N-PATH FILTER: PASSBAND GAIN AND BANDWIDTH, WITH MARGIN COMMENTS

Statement. A source v_s feeds the RF node through a resistance R. N ideal switches connect that node to N grounded capacitors C in turn, each for 1/N of the clock period. In steady state the node returns a tone at its own frequency with gain H. In the narrowband limit, 1/(NRCf₀) → 0, the response near the clock frequency f₀ is a single resonance. Its gain at f₀ is

  g = [sin(π/N)/(π/N)]²,

and its full 3 dB width is

  B₃ = 1/(πNRC), independent of f₀ in this limit.

The comments below take the phrases of this statement one by one.

▸ "ideal switches … in turn"

The premises are these. A closed switch has zero resistance and an open one conducts nothing. Exactly one switch is closed at any time. R is the whole resistance between v_s and the RF node, and nothing else loads the node. N is at least 3.

Notation: T = 1/f₀ is the clock period, ω₀ = 2πf₀, and τ = T/N is the length of one slot. Phasors use e^(+iωt). Two abbreviations recur:

  a = e^(−τ/RC),  G = 1/(1 + iωRC).

While a capacitor is connected, its voltage is the RF-node voltage. While it is disconnected, it holds its voltage.

▸ "in steady state"

Let v_s = e^(iωt), and let a slot start at time t₀ with capacitor voltage V. At a time s into the slot, Kirchhoff's current law reads RC dv/ds + v = e^(iω(t₀+s)). The solution that starts from V is

  v(s) = V e^(−s/RC) + G e^(iωt₀) [e^(iωs) − e^(−s/RC)].

The capacitor leaves the slot with v(τ) and holds this value until its next slot, which starts at t₀ + T. Hence

  V_next = aV + G e^(iωt₀) (e^(iωτ) − a).

Try V = b e^(iωt₀), with the same b in every period. Then V_next = b e^(iωt₀) e^(iωT), and

  b = G (e^(iωτ) − a)/(e^(iωT) − a).

The denominator cannot vanish for real ω, because a < 1. Any other solution differs from this one by a term that is multiplied by a in each period, so the difference dies out. The steady state is therefore unique.

▸ "returns a tone at its own frequency"

The number b is the same for all N capacitors. Dividing the node voltage by e^(iωt) therefore leaves a function p that depends on the time s within the slot and not on which slot it is:

  p(s) = G + (b − G) e^(−(iω + 1/RC)s).

So p repeats with period τ = T/N, and the node voltage e^(iωt) p contains the frequencies ω + mNω₀ with integer m. The component at ω is the mean of p over one slot.

A real tone also contains e^(−iωt), which produces the frequencies −ω + mNω₀. One of these falls on ω if 2ω = mNω₀. For |ω − ω₀| < ω₀/2, the value 2ω lies between ω₀ and 3ω₀, and with N ≥ 3 no multiple of Nω₀ lies strictly between these limits. The gain of a real tone in this range is therefore the same H.

▸ "with gain H"

Write ε = τ/RC = T/(NRC). Since (iω + 1/RC)τ = ε/G, the mean of p is

  H = G + (b − G)(G/ε)(1 − a e^(−iωτ)).

From the expression for b,

  b − G = G (e^(iωτ) − e^(iωT))/(e^(iωT) − a).

Inserting this gives

  H = G + (G/ε)² (1 − a e^(−iωτ)) (e^(iωτ) − e^(iωT)) · ε/(e^(iωT) − a).

No approximation has entered so far.

▸ "near the clock frequency … a single resonance"

"Near" needs a scale. Measure the offset from the clock by

  x = (ω − ω₀)NRC.

Then ωT = 2π + xε. Now let ε → 0 at fixed x. This is the narrowband limit: the clock period becomes short against NRC, while the offset stays comparable with 1/(NRC). With θ = 2π/N, the pieces of H behave as follows:

  ωτ = θ + xε/N → θ
  a = e^(−ε) → 1
  G/ε = 1/(ε + iωτ) → 1/(iθ), hence G → 0
  e^(iωT) = e^(ixε) → 1
  (e^(iωT) − a)/ε = (e^(ixε) − e^(−ε))/ε → 1 + ix

The last line is where the resonance arises: numerator and denominator of that ratio vanish together. Collecting the factors,

  H → −(1/θ²)(1 − e^(−iθ))(e^(iθ) − 1)/(1 + ix).

The product of the two brackets is e^(iθ) + e^(−iθ) − 2 = −(2 − 2cos θ) = −4 sin²(θ/2). Therefore

  H → [sin(π/N)/(π/N)]² / (1 + ix).

At x = 0 this is g, which is also the maximum of |H| in the limit.

▸ "[sin(π/N)/(π/N)]²": why the factor is squared

Set x = 0 in b and take the same limit:

  b → (e^(iθ) − 1)/(iθ) = e^(iθ/2) · sin(π/N)/(π/N).

This is the mean of the input over one slot, relative to its phase at the start of the slot. The capacitor stores that mean, which supplies the first factor.

In the limit the capacitor voltage stays constant through the slot, so the RF node carries a staircase. Its component at ω₀ is the mean of b e^(−iω₀s) over the slot:

  b (1 − e^(−iθ))/(iθ) = b e^(−iθ/2) · sin(π/N)/(π/N).

This supplies the second factor, and the two phases cancel. The capacitor voltage thus has amplitude √g, while the RF-node component at the clock frequency has amplitude g.

▸ "1/(πNRC)": where N and π come from

Switch the source off. Each capacitor then discharges through R for a time T/N in every period T, and its voltage is multiplied by a = e^(−T/(NRC)) per period. Averaged over whole periods, the decay rate is 1/(NRC). The factor N is thus the inverse of the fraction of time for which a capacitor is connected.

For the width, |H|² is proportional to 1/(1 + x²) and falls to half its maximum at x = ±1. The half-power angular frequencies are ω₀ ± 1/(NRC). Their separation is 2/(NRC), and division by 2π gives B₃ = 1/(πNRC) in hertz. This is the full width, from the lower edge to the upper edge.

▸ "independent of f₀ in this limit"

The clock frequency has dropped out of B₃. It remains in the small parameter, which can be written ε = 1/(NRCf₀) = πB₃/f₀. Raising f₀ at fixed R and C therefore moves the filter further into the narrowband limit. The quality factor f₀/B₃ = πNRCf₀ grows in proportion to f₀.

▸ Numerical illustration: four paths, clock tuned from 100 MHz to 1 GHz

Take N = 4, with an assumed resistance R = 50 Ω and an assumed C = 1 nF per path. The limiting formulas give

  g = 8/π² = 0.8106, or −1.82 dB
  B₃ = 1.592 MHz

To check them at both ends of the tuning range, evaluate the full expression for H, with no limit taken. The width is measured between the two points at which |H|² is half its maximum.

  Clock at 100 MHz:
    ε = 0.0500
    |H| at f₀ = 0.8106
    full width = 1.592 MHz
    f₀/B₃ = 62.8

  Clock at 1 GHz:
    ε = 0.00500
    |H| at f₀ = 0.8106
    full width = 1.592 MHz
    f₀/B₃ = 628

At both ends, gain and width agree with the limiting formulas to within 1 percent. In this model the passband moves by a factor of ten in frequency, and its width in hertz is the same at both ends to that accuracy.

The gain |H| from the full expression is plotted against the offset f − f₀, where f = ω/2π, with N = 4, R = 50 Ω and C = 1 nF held fixed. The curves for clocks at 100 MHz and 1 GHz nearly coincide and pass through the half-power level g/√2 close to the limiting band edges ±B₃/2. A clock at only 5 MHz, where ε = 1, lies outside the narrowband limit, and its curve is lopsided, with less gain at the far left than at the far right.

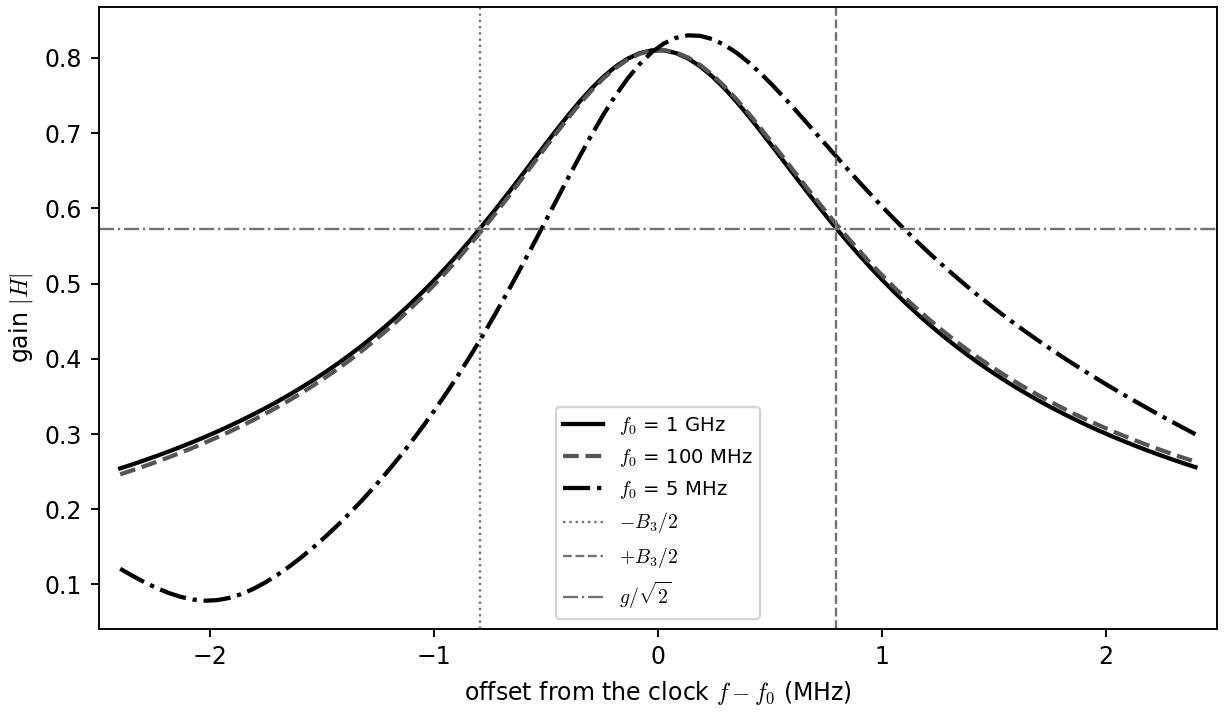

